Dear colleague,

An electron that leaves an atom with a $1/r^4$ polarisation tail ends up moving freely, and every state of the electron is a superposition of bound states and such escaping states. This is asymptotic completeness. Enss's proof follows the state in time, waits until it has left every bounded region, and separates the part moving outwards from the part moving inwards. Here is the whole argument, followed by a number for an electron leaving a metal atom in a sputtering plasma.

## Premises and conventions

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, on $L^2(\mathbb R^3)$. The free Hamiltonian is $H_0=p^2/2$, and $H=H_0+V$. The premises are:

1. $V$ is symmetric and $H_0$-bounded with relative bound below 1. By the Kato–Rellich theorem $H$ is self-adjoint on the domain of $H_0$, and $V(H\pm i)^{-1}$ is bounded.
2. With $F(|x|>R)$ the multiplication by 1 outside the ball of radius $R$ and by 0 inside,
$$h(R)=\|V(H_0+1)^{-1}F(|x|>R)\|,\qquad \int_0^\infty h(R)\,dR<\infty .$$

Since $h$ does not increase with $R$, integrability gives $h(R)\to0$.

Let $W(t)=e^{iHt}e^{-iH_0t}$. The sign convention for the wave operators is
$$\Omega^-=\operatorname*{s-lim}_{t\to+\infty}W(t),\qquad \Omega^+=\operatorname*{s-lim}_{t\to-\infty}W(t).$$
Thus $\Omega^-$ belongs to the distant future. $\mathcal H_c$ denotes the continuous subspace of $H$, the orthogonal complement of all its eigenvectors. The claim is
$$\operatorname{Ran}\Omega^+=\operatorname{Ran}\Omega^-=\mathcal H_c,\qquad \text{with no singular continuous spectrum.}$$

Below, $g$ is a real smooth function with compact support in $(0,\infty)$, unless another support is named.

## Step 1: outgoing and incoming parts

Classically, a particle moves outwards when $x\cdot p>0$. The quantum counterpart is $A=\tfrac12(x\cdot p+p\cdot x)$. In momentum space, with $k=|p|$ and direction $\omega$, it reads $A=i(k\partial_k+\tfrac32)$, and its generalised eigenfunctions are $k^{-3/2-i\lambda}$ with eigenvalue $\lambda$. Each state therefore has the expansion
$$\hat\psi(k\omega)=\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}k^{-3/2-i\lambda}\,\tilde\psi(\lambda,\omega)\,d\lambda,\qquad \int|\tilde\psi|^2\,d\lambda\,d\omega=\|\psi\|^2 .$$
This is a Fourier transform in the variable $\ln k$, so the norm identity is Plancherel's theorem. Let $P_+$ keep $\lambda>0$ and $P_-$ keep $\lambda<0$. The point $\lambda=0$ has measure zero, hence $P_++P_-=1$.

**Lemma.** Let $g$ be supported in $[a^2/2,b^2/2]$ with $0<a<b$, and let $\delta=a/2$. Then for $t\ge0$
$$\|F(|x|<\delta t)\,e^{-iH_0t}g(H_0)P_+\|\le C(1+t)^{-2},\tag{1}$$
$$\|F(|x|<\delta t)\,e^{+iH_0t}g(H_0)P_-\|\le C(1+t)^{-2}.\tag{2}$$

*Proof.* For $t<1$ the norm is at most $\max|g|$, so take $t\ge1$. Inserting the expansion gives
$$(e^{-iH_0t}g(H_0)P_+\psi)(x)=\frac1{(2\pi)^2}\int_0^\infty d\lambda\int d\omega\,\tilde\psi(\lambda,\omega)K(\lambda,\omega),$$
$$K=\int_a^b k^{1/2}g(k^2/2)\,e^{i\theta(k)}dk,\qquad \theta=k\,\omega\cdot x-\tfrac12k^2t-\lambda\ln k .$$
The exchange of integrals is justified first for $\tilde\psi$ of compact support in $\lambda$, and the bound below extends it by density.

For $|x|<\delta t$, $\lambda>0$ and $a\le k\le b$,
$$\theta'(k)=\omega\cdot x-kt-\frac{\lambda}{k}\le-\frac a2\,t-\frac{\lambda}{b}\le-c\,(t+\lambda),\qquad c=\min\left(\frac a2,\frac1b\right).$$
The phase has no stationary point, because the two terms that drive the electron outwards have the same sign. Write $\theta=(t+\lambda)\Theta$. Then $|\Theta'|\ge c$, and each $k$-derivative of $\Theta$ is bounded on $[a,b]$ uniformly in $x$, $t$, $\lambda$ and $\omega$. Four integrations by parts, each using
$$e^{i\theta}=\frac{1}{i(t+\lambda)\Theta'}\frac{d}{dk}e^{i\theta},$$
give $|K|\le C'(t+\lambda)^{-4}$. There are no boundary terms, since $g$ vanishes smoothly at the ends. By the Cauchy–Schwarz inequality the wave function at $x$ is bounded by a constant times
$$\|\psi\|\left(\int_0^\infty\frac{d\lambda}{(t+\lambda)^8}\right)^{1/2}=\|\psi\|\,\frac{t^{-7/2}}{\sqrt7}.$$
The square root of the volume of the ball $|x|<\delta t$ grows as $t^{3/2}$. The product decays as $t^{-2}$, which is (1).

Complex conjugation in position space turns $A$ into $-A$ and $e^{-iH_0t}$ into $e^{iH_0t}$, and leaves $F$ and $g(H_0)$ unchanged. It turns (1) into (2). ∎

The adjoint of (2) says that $P_-g(H_0)e^{-iH_0t}F(|x|<\delta t)$ tends to zero in norm. For a fixed vector $\chi$, $F(|x|\ge\delta t)\chi$ tends to zero as well. Hence
$$P_-g(H_0)e^{-iH_0t}\chi\to0\qquad(t\to+\infty).\tag{3}$$
Free motion empties the incoming part.

## Step 2: two compactness statements

A compact operator turns a weakly vanishing sequence into one that vanishes in norm. Two operators have this property.

**(a) $Vg(H_0)$ is compact.** With $g_1(\lambda)=(\lambda+1)g(\lambda)$,
$$Vg(H_0)=V(H_0+1)^{-1}\left[F(|x|>R)+F(|x|\le R)\right]g_1(H_0).$$
The first term has norm at most $h(R)\max|g_1|$. In the second, $F(|x|\le R)g_1(H_0)$ equals $F(|x|\le R)(H_0+1)^{-1}$ times a bounded operator. The resolvent $(H_0+1)^{-1}$ has the kernel
$$G(x-y)=\frac{2\,e^{-\sqrt2|x-y|}}{4\pi|x-y|},$$
which is square integrable over $|x|\le R$ and all $y$. So the second term is compact. As $R\to\infty$, $Vg(H_0)$ is a norm limit of compact operators, hence compact.

**(b) $g(H)-g(H_0)$ is compact** for each continuous $g$ that vanishes at infinity. The resolvent identity is
$$(H-i)^{-1}-(H_0-i)^{-1}=-(H-i)^{-1}V(H_0-i)^{-1}.$$
Put $B=(H_0+1)(H_0-i)^{-1}$, which is bounded, and write
$$V(H_0-i)^{-1}=V(H_0+1)^{-1}\left[F(|x|>R)+F(|x|\le R)\right]B .$$
The first part is at most $h(R)\|B\|$ in norm. In the second part, $(H-i)^{-1}V$ extends to a bounded operator by premise 1, and $(H_0+1)^{-1}F(|x|\le R)$ is compact. So the resolvent difference is compact, and so is its adjoint. The same follows for polynomials in the two resolvents at $\pm i$ without constant term. By the Stone–Weierstrass theorem these approximate $g$ uniformly, which proves (b).

## Step 3: far outgoing states hardly feel $V$

Differentiating $W(t)$ on the range of $g(H_0)$ and integrating gives
$$(W(T)-1)g(H_0)P_+=i\int_0^Te^{iHt}\,V\,e^{-iH_0t}g(H_0)P_+\,dt.\tag{4}$$
Insert $F(|x|\ge\delta t)+F(|x|<\delta t)=1$ to the right of $V(H_0+1)^{-1}$. Up to a change of the boundary sphere, which has measure zero, the norm of the integrand is at most
$$h(\delta t)\max|g_1|+\|V(H_0+1)^{-1}\|\;\|F(|x|<\delta t)e^{-iH_0t}g_1(H_0)P_+\| .$$
The first term is integrable in $t$ by premise 2, and the second by (1) applied to $g_1$. So $W(T)g(H_0)P_+$ converges in norm as $T\to\infty$.

This also yields $\Omega^-$ on the whole space. For any $\chi$ and $s>0$,
$$W(t+s)g(H_0)^2\chi=e^{iHs}W(t)\,g(H_0)(P_++P_-)\,g(H_0)e^{-iH_0s}\chi .$$
By (3) the $P_-$ term is as small as desired for large $s$, uniformly in $t$. With $s$ fixed, the $P_+$ term converges as $t\to\infty$. So $W(t)g(H_0)^2\chi$ is a Cauchy family. Vectors $g(H_0)^2\chi$ are dense and $W(t)$ is unitary, hence $\Omega^-$ exists and is an isometry. Reversing time and exchanging $P_+$ with $P_-$ gives $\Omega^+$.

The integrand in (4) is compact by (a), since $e^{-iH_0t}$ commutes with $g(H_0)$. It is also norm continuous in $t$, because strongly continuous unitary factors stand on both sides of a compact operator. Its norm-convergent integral is therefore compact:
$$(\Omega^--1)g(H_0)P_+\quad\text{and}\quad(\Omega^+-1)g(H_0)P_-\quad\text{are compact.}\tag{5}$$
Since $F(|x|>R)\to0$ strongly, multiplying a compact operator by it gives
$$\|(\Omega^--1)g(H_0)P_+F(|x|>R)\|\to0\qquad(R\to\infty).$$
This is Enss's estimate: an outgoing state that starts far away is nearly unaffected by the interaction.

## Step 4: waiting until the state has left

Let $\varphi\in\mathcal H_c$. For each $\psi$, the spectral measure $\langle\psi,E_H(\cdot)\varphi\rangle$ has no atoms, so Wiener's theorem gives
$$\frac1T\int_0^T|\langle\psi,e^{-iHt}\varphi\rangle|^2dt\to0 .$$
Take a countable dense set of nonzero vectors $\psi_j$. The weighted sum $\sum_j2^{-j}|\langle\psi_j,e^{-iHt}\varphi\rangle|^2/\|\psi_j\|^2$ also has vanishing time average, by dominated convergence. Hence there are times $t_n\to+\infty$ at which it tends to zero, and $\varphi_n=e^{-iHt_n}\varphi$ tends weakly to zero.

## Step 5: completeness

The definition of the wave operators gives $e^{-iHs}\Omega^\pm=\Omega^\pm e^{-iH_0s}$. On $\operatorname{Ran}\Omega^-$, $H$ is thus unitarily equivalent to $H_0$, whose spectrum is absolutely continuous. Therefore $\operatorname{Ran}\Omega^-\subset\mathcal H_{ac}\subset\mathcal H_c$.

Suppose $\varphi\in\mathcal H_c$ is orthogonal to $\operatorname{Ran}\Omega^-$. Functions of $H$ preserve both properties, so I can treat one energy window at a time.

**Positive energies.** Let $\varphi$ have its $H$-energies in a compact interval of $(0,\infty)$, and choose $g=1$ there. Then $g(H)\varphi_n=\varphi_n$, and (b) gives
$$\|\varphi\|^2=\langle\varphi_n,g(H)\varphi_n\rangle=\langle\varphi_n,g(H_0)P_+\varphi_n\rangle+\langle\varphi_n,g(H_0)P_-\varphi_n\rangle+o(1).$$

*Outgoing term.* Since $\varphi_n\perp\operatorname{Ran}\Omega^-$, it equals $-\langle\varphi_n,(\Omega^--1)g(H_0)P_+\varphi_n\rangle$. This tends to zero by (5).

*Incoming term.* It equals $\langle P_-g(H_0)\varphi_n,\varphi_n\rangle$. The adjoint of the second operator in (5) is compact, so
$$P_-g(H_0)\varphi_n=P_-g(H_0)(\Omega^+)^*\varphi_n+o(1)=P_-g(H_0)e^{-iH_0t_n}(\Omega^+)^*\varphi+o(1).$$
The last expression tends to zero by (3). A late state has no incoming part, because such a part would have to come from a free wave that is still approaching after the time $t_n$.

Both terms vanish, so $\varphi=0$.

**Negative energies.** Choose $g$ with compact support in $(-\infty,0)$ and $g=1$ on the window. Then $g(H_0)=0$, and $\varphi_n=(g(H)-g(H_0))\varphi_n\to0$ in norm by (b). As $\|\varphi_n\|=\|\varphi\|$, again $\varphi=0$.

**Zero energy.** A component at the single energy 0 would be an eigenvector, which $\mathcal H_c$ excludes.

Together the windows give $\operatorname{Ran}\Omega^-=\mathcal H_c$. The same argument with $t_n\to-\infty$, and with both pairs of signs exchanged, gives $\operatorname{Ran}\Omega^+=\mathcal H_c$. Finally, $\mathcal H_c=\operatorname{Ran}\Omega^-\subset\mathcal H_{ac}$ leaves no room for singular continuous spectrum. This completes the proof.

## The polarisation tail

As a model of an electron near a metal atom in a copper sputtering plasma, take a fixed, spherical target without internal excitation and
$$V(r)=-\frac{\alpha_d}{2(r^2+d^2)^2}.$$
The polarisability $\alpha_d=$ 50 $a_0^3$ and the core radius $d=$ 3 $a_0$ are assumed parameters. The results belong to this model.

$V$ is bounded, so premise 1 holds. For premise 2, separate $|x|\ge R/2$ from $|x|<R/2$. In the inner region, $|y|>R$ forces $|x-y|>R/2$, and Schur's test bounds the resolvent piece by the integral of $G$ over that range:
$$\int_{R/2}^\infty2r\,e^{-\sqrt2r}dr=\left(1+\frac R{\sqrt2}\right)e^{-R/\sqrt2}.$$
With $\|(H_0+1)^{-1}\|=1$ this yields
$$h(R)\le\frac{\alpha_d}{2(R^2/4+d^2)^2}+\frac{\alpha_d}{2d^4}\left(1+\frac R{\sqrt2}\right)e^{-R/\sqrt2},$$
$$\int_0^\infty h\,dR\le\frac{\pi\alpha_d}{4d^3}+\frac{\sqrt2\,\alpha_d}{d^4}.$$
The right-hand side is 2.33 $a_0$, which is finite, so the theorem applies.

## A number for an outgoing electron

Take a Gaussian packet centred at distance $R$ from the atom, with position spread $\sigma=$ 10 $a_0$ along each axis. Its mean velocity $v$ points straight outwards and corresponds to 5 eV, so $v=$ 0.606 atomic units. Formula (4), applied to this packet $\psi$ instead of $g(H_0)P_+$, gives for each $t\ge0$
$$\|e^{-iHt}\psi-e^{-iH_0t}\psi\|\le b,\qquad \|(\Omega^--1)\psi\|\le b,\qquad b=\int_0^\infty\|Ve^{-iH_0t}\psi\|\,dt .$$

The free packet is centred at $D=R+vt$ and has variance $\sigma_t^2=\sigma^2+t^2/(4\sigma^2)$ per axis. Write $(r^2+d^2)^{-4}=\frac16\int_0^\infty s^3e^{-s(r^2+d^2)}ds$ and average over the Gaussian density:
$$\|Ve^{-iH_0t}\psi\|^2=\frac{\alpha_d^2}{24}\int_0^\infty\frac{s^3e^{-sd^2}}{(1+2s\sigma_t^2)^{3/2}}\exp\left(-\frac{sD^2}{1+2s\sigma_t^2}\right)ds .$$

How quickly does the departing electron escape the influence of the atom? The plot shows $\|Ve^{-iH_0t}\psi\|$ against time for starts at $R=$ 100 $a_0$ and 200 $a_0$, with $\sigma=$ 10 $a_0$, the energy of 5 eV and the parameters of $V$ held fixed. Both curves fall steadily, the nearer start stays above the farther one, and the time integral of each curve is its bound $b$.

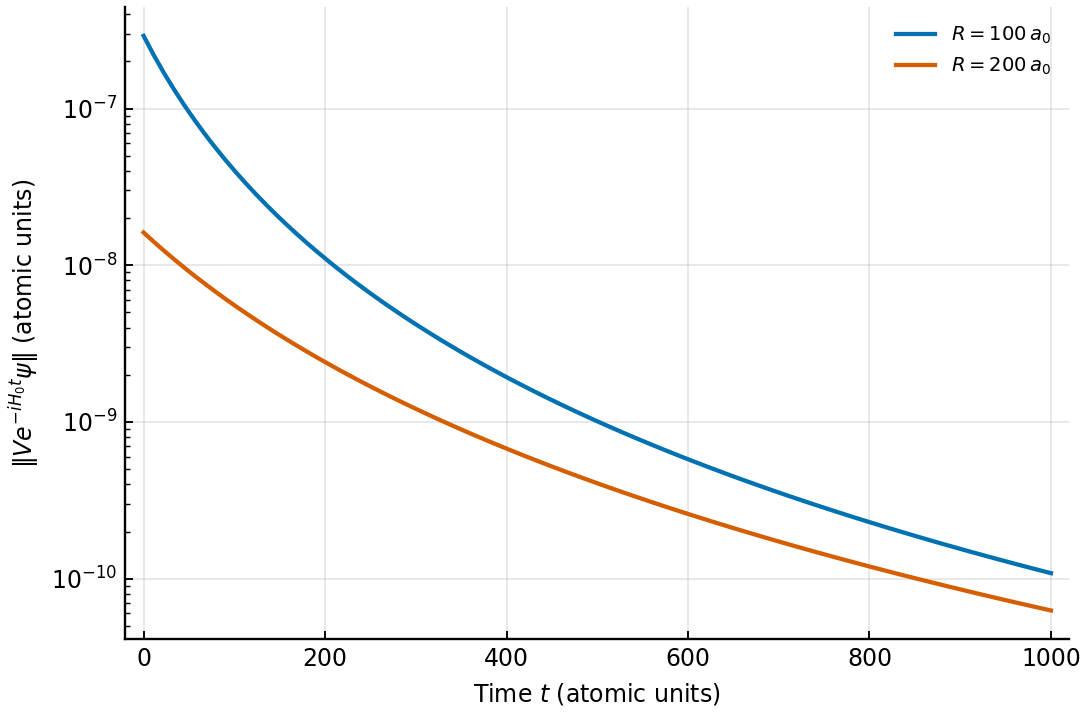

Substitute $s=z/D^2$ and $w=R/D$, so that $dt=-(R/v)\,dw/w^2$:
$$b=\frac{\alpha_d}{\sqrt{24}\,vR^3}\int_0^1w^2\sqrt{J(w)}\,dw,\qquad q=\frac{w^2\sigma^2}{R^2}+\frac{(1-w)^2}{4\sigma^2v^2},$$
$$J(w)=\int_0^\infty\frac{z^3}{(1+2zq)^{3/2}}\exp\left(-\frac{zd^2w^2}{R^2}-\frac z{1+2zq}\right)dz .$$

| Starting distance $R$ ($a_0$) | Bound $b$ |
|---|---|
| 100 | 1.52 × 10⁻⁵ |
| 200 | 1.77 × 10⁻⁶ |

For two unit vectors that differ by at most $b$ in norm, the probabilities of any detector outcome differ by at most $2b$. If you propagate this electron freely from 100 $a_0$ outwards, each detection probability in the model is therefore wrong by at most 3.04 × 10⁻⁵.